# Sandwich, T-shaped and slipped-parallel energies of two axial quadrupoles

## 1. Premises and conventions

I consider two rigid sets of point charges, A and B, at rest in vacuum, and I work in SI units with $k=1/(4\pi\varepsilon_0)$. The charges $q_\alpha$ of A sit at $\mathbf r_\alpha$, measured from the centre of A, and the charges $q_\beta$ of B sit at $\mathbf r_\beta$, measured from the centre of B. The vector from the centre of A to the centre of B is $\mathbf R=R\,\mathbf n$, where $\mathbf n$ is a unit vector. I use four premises.

1. Each set is neutral and is unchanged by inversion through its centre.
2. Each set has a rotation axis of order three or higher through its centre. The unit vectors along these axes are $\mathbf a$ and $\mathbf b$; for a planar ring the axis is the normal to the ring.
3. The sets fit inside spheres of radii $\rho_A$ and $\rho_B$ about their centres, and $R>\rho_A+\rho_B$.
4. The energy is the Coulomb energy between the two sets, with its zero at infinite separation. The charges do not shift in response to each other, and the distance $R$, or the height $h$ introduced later, is held by a constraint.

With $z$ along the axis of a set, I define its quadrupole moment as

$$\Theta=\tfrac12\sum q\,(3z^2-r^2). \tag{1}$$

In this convention a ring of positive charge around a compensating negative centre has $\Theta<0$, because all its charges have $z=0$.

## 2. The axis and two numbers describe each second moment

I need the tensor $M_{ij}=\sum q\,r_ir_j$ of each set. If the axis has order $N$, a rotation by $2\pi/N$ about it maps the set onto itself and therefore leaves every sum over the charges unchanged. The same rotation multiplies $\sum q\,z(x+\mathrm iy)$ by $e^{2\pi\mathrm i/N}$ and $\sum q\,(x+\mathrm iy)^2$ by $e^{4\pi\mathrm i/N}$. For $N\ge3$ neither factor equals one, so both sums vanish. Their real and imaginary parts give

$$M_{xz}=M_{yz}=M_{xy}=0,\qquad M_{xx}=M_{yy}.$$

Definition (1) then reduces to $\Theta=M_{zz}-M_{xx}$. For set A, in a frame of any orientation, I can therefore write

$$M^A_{ij}=\Theta_A\,a_ia_j+\mu_A\,\delta_{ij}, \tag{2}$$

where $\mu_A$ is the common value of the two transverse diagonal elements. The same form holds for B with $\Theta_B$, $\mathbf b$ and $\mu_B$.

## 3. The leading term of the Coulomb energy

By premise 4 the energy is

$$E=k\sum_{\alpha,\beta}\frac{q_\alpha q_\beta}{|\mathbf R+\mathbf r_\beta-\mathbf r_\alpha|}.$$

The expansion of $1/|\mathbf R+\mathbf d|$ in orders of $\mathbf d$ is the Legendre series, which converges for $|\mathbf d|<R$. Premise 3 secures this condition for every $\mathbf d=\mathbf r_\beta-\mathbf r_\alpha$. I write the term of order $L$ as $(\mathbf d\cdot\nabla)^L(1/R)/L!$, with $\nabla$ acting on $\mathbf R$, and split it by the binomial theorem:

$$E=k\sum_{L=0}^{\infty}\ \sum_{l+m=L}\frac{(-1)^l}{l!\,m!}\Big[\sum_\alpha q_\alpha(\mathbf r_\alpha\cdot\nabla)^l\Big]\Big[\sum_\beta q_\beta(\mathbf r_\beta\cdot\nabla)^m\Big]\frac1R.$$

Neutrality removes the terms with $l=0$ or $m=0$. Inversion symmetry removes those with odd $l$ or odd $m$, since the charges at $\mathbf r$ and $-\mathbf r$ contribute with opposite signs. The first surviving term has $l=m=2$, carries the factor $1/(2!\,2!)=1/4$, and falls as $R^{-5}$. I call this term $U$.

The bracket for A in this term is $M^A_{ij}\partial_i\partial_j$, summed over repeated indices. By (2) it equals $\Theta_A(\mathbf a\cdot\nabla)^2+\mu_A\nabla^2$. The Laplacian commutes with the other derivatives and $\nabla^2(1/R)=0$ for $R>0$, so $\mu_A$ drops out, and $\mu_B$ does likewise. I am left with

$$U=\frac C4\,(\mathbf a\cdot\nabla)^2(\mathbf b\cdot\nabla)^2\frac1R,\qquad C=\frac{\Theta_A\Theta_B}{4\pi\varepsilon_0}. \tag{3}$$

Now I shrink all internal distances by a factor $\lambda$ and multiply all charges by $\lambda^{-2}$, which keeps both moments fixed. A term of order $L$ then scales as $\lambda^{L-4}$, so $E\to U$ as $\lambda\to0$. This limit is what I mean by two point quadrupoles. For sets of finite size, $U$ is the leading term of $E$ at large $R$, and the next terms allowed by premise 1 have $L=6$ and fall as $R^{-7}$.

## 4. The four derivatives

I abbreviate $D_a=\mathbf a\cdot\nabla$, $D_b=\mathbf b\cdot\nabla$, $X=\mathbf a\cdot\mathbf R$, $Y=\mathbf b\cdot\mathbf R$ and $\gamma=\mathbf a\cdot\mathbf b$. The rules I need follow from $\nabla R=\mathbf R/R$:

$$D_aX=D_bY=1,\qquad D_bX=\gamma,$$

$$D_aR^{-p}=-pXR^{-p-2},\qquad D_bR^{-p}=-pYR^{-p-2}.$$

The first derivative is $D_a(1/R)=-X/R^3$, and the second is

$$D_a^2\frac1R=\frac{3X^2}{R^5}-\frac1{R^3}.$$

One derivative along $\mathbf b$ gives

$$D_bD_a^2\frac1R=\frac{6\gamma X}{R^5}-\frac{15X^2Y}{R^7}+\frac{3Y}{R^5}.$$

I differentiate these three terms once more along $\mathbf b$, keeping each in its own bracket:

$$D_b^2D_a^2\frac1R=\Big[\frac{6\gamma^2}{R^5}-\frac{30\gamma XY}{R^7}\Big]+\Big[-\frac{30\gamma XY}{R^7}-\frac{15X^2}{R^7}+\frac{105X^2Y^2}{R^9}\Big]+\Big[\frac3{R^5}-\frac{15Y^2}{R^7}\Big].$$

With the direction cosines $c_A=\mathbf a\cdot\mathbf n=X/R$ and $c_B=\mathbf b\cdot\mathbf n=Y/R$, every term is proportional to $R^{-5}$. Insertion into (3) gives the energy for arbitrary orientations:

$$U=\frac{C}{R^5}\,f,\qquad f=\frac34\Big[1+2\gamma^2-5c_A^2-5c_B^2-20\gamma c_Ac_B+35c_A^2c_B^2\Big]. \tag{4}$$

Reversing $\mathbf a$ changes the signs of both $c_A$ and $\gamma$ and leaves $f$ unchanged, and the same holds for $\mathbf b$. The sense chosen for either axis therefore has no effect on the energy.

At fixed orientation the force along the line of centres is $-\partial U/\partial R=5U/R$. A negative energy thus goes with an inward radial force, and I call such a geometry attractive. Moments of like sign have $C>0$, and moments of opposite sign have $C<0$.

## 5. The three geometries

**Sandwich, or coaxial.** Both axes lie along the line of centres, so two rings face each other squarely. Then $c_A=c_B=\gamma=1$, and

$$f=\tfrac34\,(1+2-5-5-20+35)=6.$$

**T-shaped.** One axis lies along the line of centres and the other is perpendicular to it, so the edge of one ring points at the face of the other. Then $c_A=1$ and $c_B=\gamma=0$, and

$$f=\tfrac34\,(1-5)=-3.$$

Since (4) is symmetric in $c_A$ and $c_B$, the value is the same whichever ring presents its face.

**Parallel axes.** Here $\mathbf a=\mathbf b$, and the common axis makes an angle $t$ with the line of centres, where $0\le t\le\pi/2$. Then $\gamma=1$ and $c_A=c_B=c=\cos t$, and

$$f=\tfrac34\,(3-30c^2+35c^4)=6P_4(c),$$

where $P_4(c)=(35c^4-30c^2+3)/8$ is the Legendre polynomial of degree four. At $t=0$ this returns the sandwich value, and at $t=\pi/2$, where the rings lie side by side in one plane, it gives $f=9/4$.

The three energies are

$$U_{\rm sandwich}=\frac{6C}{R^5},\qquad U_{\rm T}=-\frac{3C}{R^5},\qquad U_\parallel=\frac{6C}{R^5}P_4(\cos t). \tag{5}$$

For equal moments $C=\Theta^2/(4\pi\varepsilon_0)$ is positive, so the sandwich is repulsive and the T is attractive. For moments of opposite sign, each of these energies has the reverse sign.

## 6. The sandwich and the T are the extremes at fixed distance

To compare these geometries with all others, I describe the axes by polar angles $\theta_A$ and $\theta_B$, measured from $\mathbf n$ and lying between $0$ and $\pi$, and by their difference in azimuth $\phi$. I define

$$v=\cos\theta_A\cos\theta_B,\qquad \sigma=\sin\theta_A\sin\theta_B,\qquad w=\sigma\cos\phi.$$

Then $\gamma=v+w$, and $\sigma^2=(1-c_A^2)(1-c_B^2)$ gives $c_A^2+c_B^2=1+v^2-\sigma^2$. Substitution in (4) yields

$$f=\tfrac34\big[-4+5\sigma^2+2w^2-16wv+12v^2\big]. \tag{6}$$

For a lower bound I complete the square:

$$f+3=\tfrac34\Big[5(\sigma^2-w^2)+7\big(w-\tfrac87v\big)^2+\tfrac{20}7v^2\Big].$$

Because $|w|\le\sigma$, none of the three terms is negative, so $f\ge-3$. Equality requires $v=w=\sigma=0$. One axis is then perpendicular to $\mathbf n$ and the other lies along it, which is the T.

For an upper bound I use $|w|\le\sigma$ again:

$$5\sigma^2+2w^2-16wv+12v^2\le7\sigma^2+16\sigma|v|+12v^2=12(\sigma+|v|)^2-5\sigma^2-8\sigma|v|.$$

The Cauchy–Schwarz inequality, applied to the unit vectors $(\sin\theta_A,|\cos\theta_A|)$ and $(\sin\theta_B,|\cos\theta_B|)$, gives $\sigma+|v|\le1$. The right-hand side is therefore at most 12, and (6) gives $f\le6$. Equality requires $\sigma=0$ and $|v|=1$, which is the sandwich.

At fixed $R$, the orientation of lowest energy is thus the T for moments of like sign and the sandwich for moments of opposite sign.

## 7. Parallel axes at fixed distance

I now keep the axes parallel and vary $t$ at constant $R$. The angular factor is a quadratic in $\cos^2t$, and completing the square gives

$$6P_4(\cos t)=\frac{105}4\Big(\cos^2t-\frac37\Big)^2-\frac{18}7. \tag{7}$$

For $C>0$ the slipped minimum is therefore

$$U_\parallel=-\frac{18}7\,\frac C{R^5}\qquad\text{at}\qquad\cos^2t_*=\frac37,$$

that is, at $t_*=$ 49.1°. Its depth is $6/7$ of the depth of the T at the same distance.

Setting (7) to zero gives

$$\cos^2t=\frac{15\pm2\sqrt{30}}{35}.$$

The upper sign gives $t_1=$ 30.6° and the lower sign gives $t_2=$ 70.1°. Parallel quadrupoles of like sign attract between these two angles and repel outside them.

To see what the constraint of parallel axes does, I tilt the axes in opposite senses within their common plane, with $\theta_A=t_*+\delta$, $\theta_B=t_*-\delta$ and $\phi=0$. The product formulas for sines and cosines give $v=3/7-\sin^2\delta$ and $w=\sigma=4/7-\sin^2\delta$. Equation (6) becomes

$$f=-\frac{18}7-\frac{12}7\sin^2\delta+\frac94\sin^4\delta.$$

A small tilt lowers $f$. For $C>0$ the slipped geometry is thus a minimum among parallel arrangements, but it is unstable when the two axes can turn independently.

## 8. Parallel axes at fixed interplanar height

Next I let the two centres move in parallel planes, perpendicular to the common axis and a height $h$ apart. The lateral slip is $s$, and I write $\xi=s/h$. The geometry gives

$$\xi=\tan t,\qquad R=h\sqrt{1+\xi^2},\qquad\cos^2t=\frac1{1+\xi^2}.$$

Slipping now changes the distance as well as the angle. From (5),

$$U_\parallel=\frac C{h^5}\,g(\xi),\qquad g=6\cos^5t\;P_4(\cos t)=\frac34\,\frac{35-30(1+\xi^2)+3(1+\xi^2)^2}{(1+\xi^2)^{9/2}}.$$

Expanding the numerator, I obtain

$$g(\xi)=\frac34\,\frac{8-24\xi^2+3\xi^4}{(1+\xi^2)^{9/2}}. \tag{8}$$

**Changes of sign.** The factor $\cos^5t$ is positive at every finite slip, so the zeros lie at the same angles $t_1$ and $t_2$ as before. The numerator of (8) places them at

$$\xi_{1,2}^2=4\mp\tfrac23\sqrt{30},$$

which gives $\xi_1=$ 0.590 and $\xi_2=$ 2.77. For moments of like sign, attraction starts when the slip exceeds 0.590 $h$, at the angle 30.6°.

**Stationary points.** The quotient rule gives

$$g'(\xi)=\frac34\,\frac{(-48\xi+12\xi^3)(1+\xi^2)-9\xi\,(8-24\xi^2+3\xi^4)}{(1+\xi^2)^{11/2}}=-\frac{45}4\,\frac{\xi\,(\xi^4-12\xi^2+8)}{(1+\xi^2)^{11/2}}. \tag{9}$$

The derivative vanishes at $\xi=0$ and at

$$\xi_\mp^2=6\mp2\sqrt7.$$

At these two roots $\xi^4=12\xi^2-8$, so the numerator $8-24\xi^2+3\xi^4$ reduces to $12\xi^2-16$. Hence

$$g(\xi_\mp)=\frac{42\mp18\sqrt7}{(7\mp2\sqrt7)^{9/2}}. \tag{10}$$

The sign of (9) fixes the shape of the curve. Starting from $g(0)=6$, the function falls to −0.505 at $\xi_-=$ 0.842, rises to 0.00112 at $\xi_+=$ 3.36, and then decreases towards zero from above.

For $C>0$ the lowest energy at fixed height therefore lies at the slip $s=$ 0.84 $h$, where $t=$ 40.1°. This angle is smaller than $t_*$. The reason is that at $t_*$ the factor $P_4$ is negative and stationary while $\cos^5t$ is decreasing, so their product is already rising.

Slipping at fixed distance is compared with slipping at fixed height in the figure, which shows $U_\parallel$ against $t$ for $C>0$, in units of $C/R^5$ and $C/h^5$ respectively. Both curves start from the sandwich value 6 and change sign at $t_1$ and $t_2$, but at fixed height the growing distance moves the minimum from $-18/7$ at 49.1° to only −0.505 at 40.1°. Neither curve reaches the value $-3$ of the T, marked by the horizontal line.

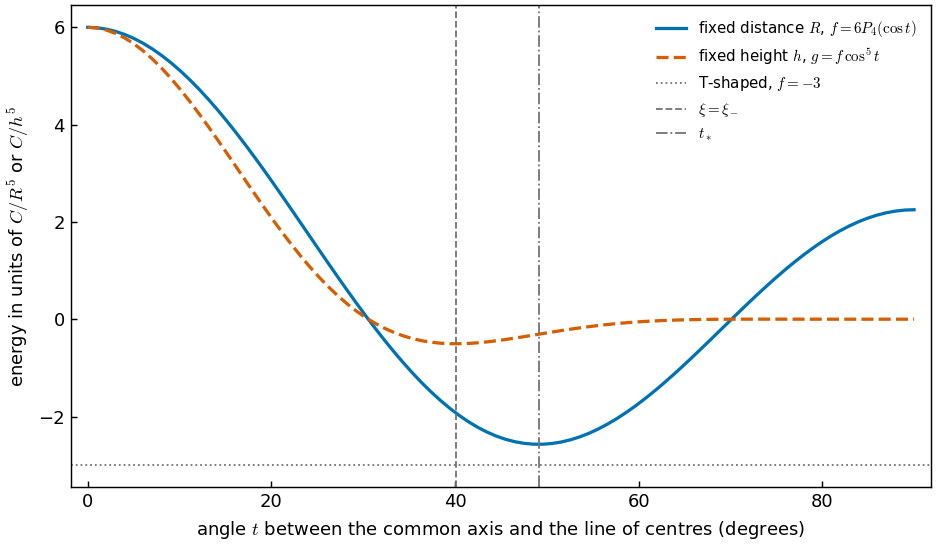

**Opposite signs.** For $C<0$ the energy curve is turned over. The unslipped sandwich is the lowest point, $\xi_-$ marks the top of a barrier, and $\xi_+$ marks a shallower second minimum. Equation (9) gives $g''(0)=-90$, so for small slip

$$U_\parallel=-\frac{6|C|}{h^5}+\frac12\kappa s^2+O(s^4),\qquad\kappa=\frac{90\,|C|}{h^7}. \tag{11}$$

The work needed to slide the pair from the sandwich to the top of the barrier is

$$\Delta U=\frac{|C|}{h^5}\,\big[6-g(\xi_-)\big]. \tag{12}$$

## 9. A direct Coulomb sum for two hexagons

I check the sandwich coefficient with explicit charges, which also gives the effect of finite size for that arrangement. Each set is a regular hexagon of circumradius $\rho$, with a charge $Q/6$ at each vertex and $-Q$ at the centre. It meets premises 1 and 2, and (1) gives $\Theta=-Q\rho^2/2$. I stack two such hexagons coaxially, vertex above vertex, at a height $h>2\rho$, and I put $u=\rho^2/h^2$.

In units of $kQ_AQ_B/h$, the two centres contribute $1$, and the centre–vertex pairs together contribute $-2(1+u)^{-1/2}$. Each vertex sees the six vertices of the other ring at squared lateral distances $0$, $\rho^2$ (twice), $3\rho^2$ (twice) and $4\rho^2$. Adding these contributions with the weight $1/6$ each, I find

$$E_{\rm hex}=\frac{kQ_AQ_B}{h}\,S(u),\qquad S(u)=\frac76-\frac{5}{3\sqrt{1+u}}+\frac1{3\sqrt{1+3u}}+\frac1{6\sqrt{1+4u}}. \tag{13}$$

In the binomial expansion of the three roots, the constant and linear terms cancel, leaving $S=\tfrac32u^2-\tfrac{45}8u^3+O(u^4)$. Since $kQ_AQ_B=4C/\rho^4$,

$$E_{\rm hex}=\frac{6C}{h^5}\Big[1-\frac{15}4\,\frac{\rho^2}{h^2}+O\Big(\frac{\rho^4}{h^4}\Big)\Big].$$

The leading term reproduces the sandwich energy in (5), and the first correction falls as $h^{-7}$, as section 3 requires.

## 10. Numerical illustration: a model benzene–hexafluorobenzene stack

I model the face-to-face stack by two point quadrupoles, with A standing for benzene and B for hexafluorobenzene. I assume moments of equal size and opposite sign, $\Theta_A=$ -3 × 10⁻³⁹ C m² and $\Theta_B=$ 3 × 10⁻³⁹ C m², and an assumed interplanar height $h=$ 0.35 nm. These are round model parameters, and the results below are the model's, not those of the real molecules.

The energy scale per mole of pairs is $N_{\rm A}|C|/h^5=$ 9.27 kJ/mol, where $N_{\rm A}$ is the Avogadro constant. The table follows from (5), (7) and (10). Its last column replaces B by a second copy of A, which gives the case of equal moments.

| Geometry | $R$ (nm) | A–B energy (kJ/mol) | A–A energy (kJ/mol) |
|---|---|---|---|
| Sandwich | 0.35 | −55.6 | 55.6 |
| T-shaped, at the same distance | 0.35 | 27.8 | −27.8 |
| Parallel, at the same distance, $t=t_*$ | 0.35 | 23.8 | −23.8 |
| Parallel, at height $h$, $\xi=\xi_-$ | 0.457 | 4.68 | −4.68 |
| Parallel, at height $h$, $\xi=\xi_+$ | 1.23 | −0.0104 | 0.0104 |

The A–B pair has its lowest energy in the unslipped sandwich, where (11) gives a lateral stiffness of 11.3 N/m. On sliding at fixed height, its energy passes through zero at a slip of 0.207 nm and reaches the top of the barrier at 0.295 nm. By (12) the climb from the sandwich to that point costs 60.3 kJ/mol.

The A–A pair is repulsive in the sandwich and has its lowest energy at this height at the very slip where the A–B pair has its barrier. The A–B sandwich well is 11.9 times as deep as this slipped A–A well.

Finally I give the same two moments to the hexagons of section 9, with an assumed radius $\rho=$ 0.15 nm, which satisfies $h>2\rho$. The full sum (13) gives an A–B sandwich energy of −31.8 kJ/mol, which is 0.572 times the point-quadrupole value. In this model, spreading the charges over the rings weakens the binding and leaves the face-to-face stack attractive.